Krein–Friedel–Lloyd formula: the assumption of an infinite system

The Krein–Friedel–Lloyd formula gives the change in the density of states caused by a defect as the energy derivative of its scattering phase. It assumes that the system is made infinite before the energy resolution is made sharp. This page drops that assumption for a vacancy in a tight-binding chain.

Model and conventions

The chain has one orbital per site, zero site energy and a matrix element −t between neighbours, with t > 0. The defect is V = U|0⟩⟨0|, and H = H₀ + V. The vacancy is the limit U → ∞ at fixed energy, which removes site 0. The resolvents are G₀ = (z − H₀)⁻¹ and G = (z − H)⁻¹, with z = E + iη and η > 0. The change in the density of states per spin is

  Δρ(E) = −(1/π) Im Tr(G − G₀),

in which each level counts as a Lorentzian of half-width η.

On the infinite chain, write z = −t(λ + 1/λ) with |λ| < 1. Solving (z − H₀)G₀ = 1 gives

  ⟨n|G₀|0⟩ = g λ^|n|,  g = 1/[t(λ − 1/λ)].  (1)

Hence 1/g² = z² − 4t² and dλ/dz = −gλ. Inside the band, put E = −2t cos k with 0 < k < π, and w = dE/dk = 2t sin k. Then λ → exp(ik) and g → −i/w as η → 0.

Where the assumption enters

With T = V(1 − G₀V)⁻¹, the Dyson equation reads G − G₀ = G₀TG₀. Cyclicity of the trace and G₀² = −dG₀/dz give

  Tr(G − G₀) = −Tr(T dG₀/dz) = d(ln D)/dz,  D = det(1 − G₀V).  (2)

This step holds for a chain of any length. On the infinite chain D = 1 − Ug.

The assumption enters when D is tied to scattering. For η → 0, equation (1) describes outgoing waves that never return. An incident wave is then reflected with amplitude r = Ug/D and transmitted with amplitude 1 + r. Since g is purely imaginary inside the band,

  det S = (1 + r)² − r² = (1 + Ug)/(1 − Ug) = D*/D.

Writing det S = exp(2iδ), with δ = −arg D, turns (2) into the Krein–Friedel–Lloyd formula:

  Δρ = (1/2πi) d(ln det S)/dE = (1/π) dδ/dE.  (3)

For the vacancy r = −1 and det S = −1, so (3) vanishes inside the band. At finite η, equation (2) gives

  Tr(G − G₀) = d(ln g)/dz = −½ [1/(z − 2t) + 1/(z + 2t)].  (4)

The infinite chain thus loses half a state at each band edge.

The correction on a ring

Close the chain into a ring of N sites. A wave can now return to site 0 after any number of turns in either direction. Summing (1) over these paths replaces g by

  g_N = g (1 + 2λ^N + 2λ^(2N) + …) = g (1 + λ^N)/(1 − λ^N).

The determinant D_N = 1 − U g_N factorises:

  D_N = D [1 − 2rλ^N/(1 − λ^N)].

The first correction to ln D is therefore −2rλ^N, one scattering event combined with one turn in either direction. For the vacancy the bracket equals (1 + λ^N)/(1 − λ^N). Its logarithmic derivative is the term to be added to (4):

  C(z) = −2Ngλ^N/(1 − λ^(2N)).  (5)

The single-turn term is C₁ = −2Ngλ^N, and it differs from C by the fraction |C − C₁|/|C| = |λ|^(2N).

Inside the band, take ηt ≪ w² and Nη²t ≪ w³. Then k acquires the imaginary part η/w, and the first correction to the density of states is

  Δρ₁ = −(1/π) Im C₁ ≈ −(2N/πw) exp(−Nη/w) cos(Nk).  (6)

It is most negative at the levels of the perfect ring, where Nk is a multiple of 2π, and most positive midway between them. These levels have spacing ΔE = 2πw/N, so the damping factor is exp(−2πη/ΔE). The correction vanishes for N → ∞ at fixed η, but it is undamped for η → 0 at fixed N. The two limits cannot be exchanged.

C is analytic in the upper half-plane and falls as z^(−N−1) at large |z|. Its integral over E therefore vanishes, and the ring loses one state in total, as the infinite chain does.

Size for the vacancy

Take E = 0 and N a multiple of 4. Define κ by sinh κ = η/2t, and W = √(4t² + η²). Then λ = i exp(−κ) and g = −i/W. With no expansion in η, equations (4) and (5) contribute to Δρ as follows:

  infinite chain: −η/(πW²)
  first correction: −(2N/πW) exp(−Nκ)
  full correction: −N/[πW sinh(Nκ)]

The ratio of the first correction to the infinite-chain value is

  R = 2N coth κ · exp(−Nκ).

For a model chain with an assumed hopping t = 1 eV and an assumed half-width η = 20 meV, the decay length 1/κ is 100 sites. The infinite-chain value, which is the tail of the two broadened band-edge terms, is −0.00159 per eV. The corrections, in states per eV, are:

  N = 200: first −8.62, full −8.78, R = 5410
  N = 400: first −2.33, full −2.33, R = 1470
  N = 800: first −0.0854, full −0.0854, R = 53.7
  N = 1600: first −5.73 × 10⁻⁵, full −5.73 × 10⁻⁵, R = 0.0360

On the smallest of these rings the first correction misses the full one by 1.8 percent, and it exceeds the infinite-chain value more than a thousandfold.

R decreases for N > 1/κ. It reaches 1 at N ≈ 1242 and 1 percent at N ≈ 1736. Because of the prefactor 2N coth κ, this model ring must be longer than 12.4 decay lengths before the infinite-chain term outweighs the correction at the band centre.

The plot below shows the magnitudes of the three contributions at E = 0 against N, for t = 1 eV and η = 20 meV, with the values for multiples of 4 joined into smooth curves. On rings shorter than the decay length 1/κ the first correction falls well short of the full one, because paths with several turns still count. On longer rings the two merge and fall almost exponentially, crossing the infinite-chain value at N ≈ 1242.

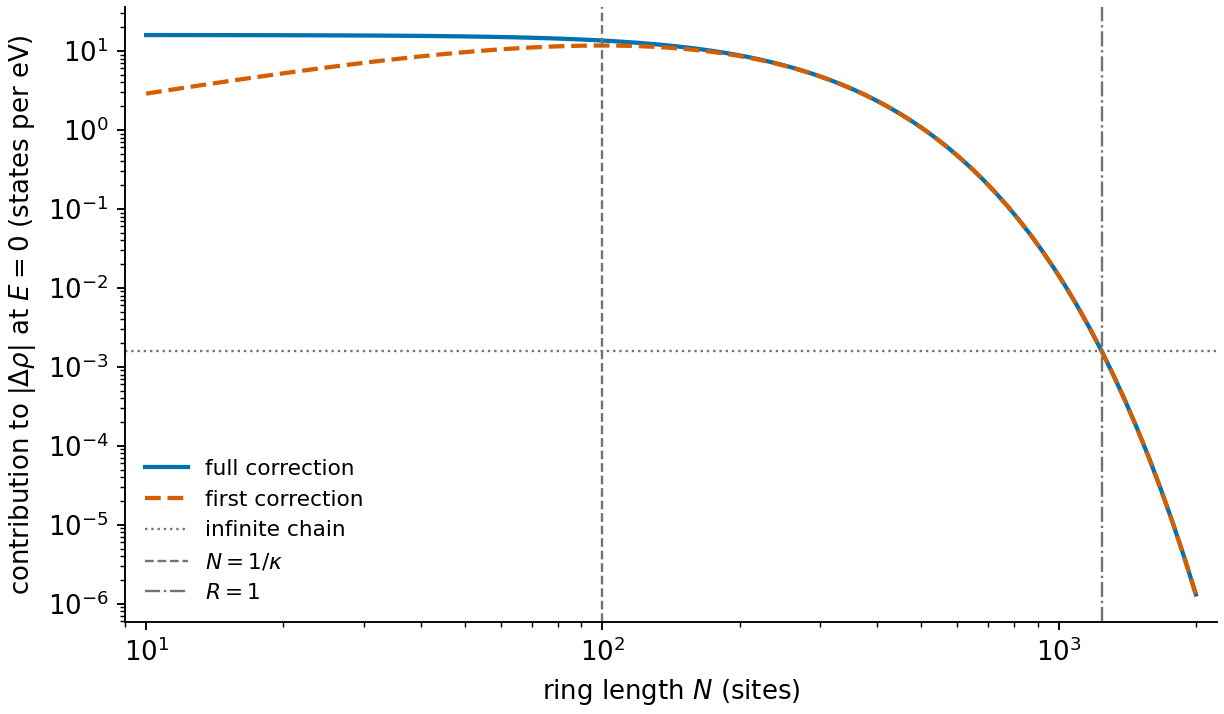

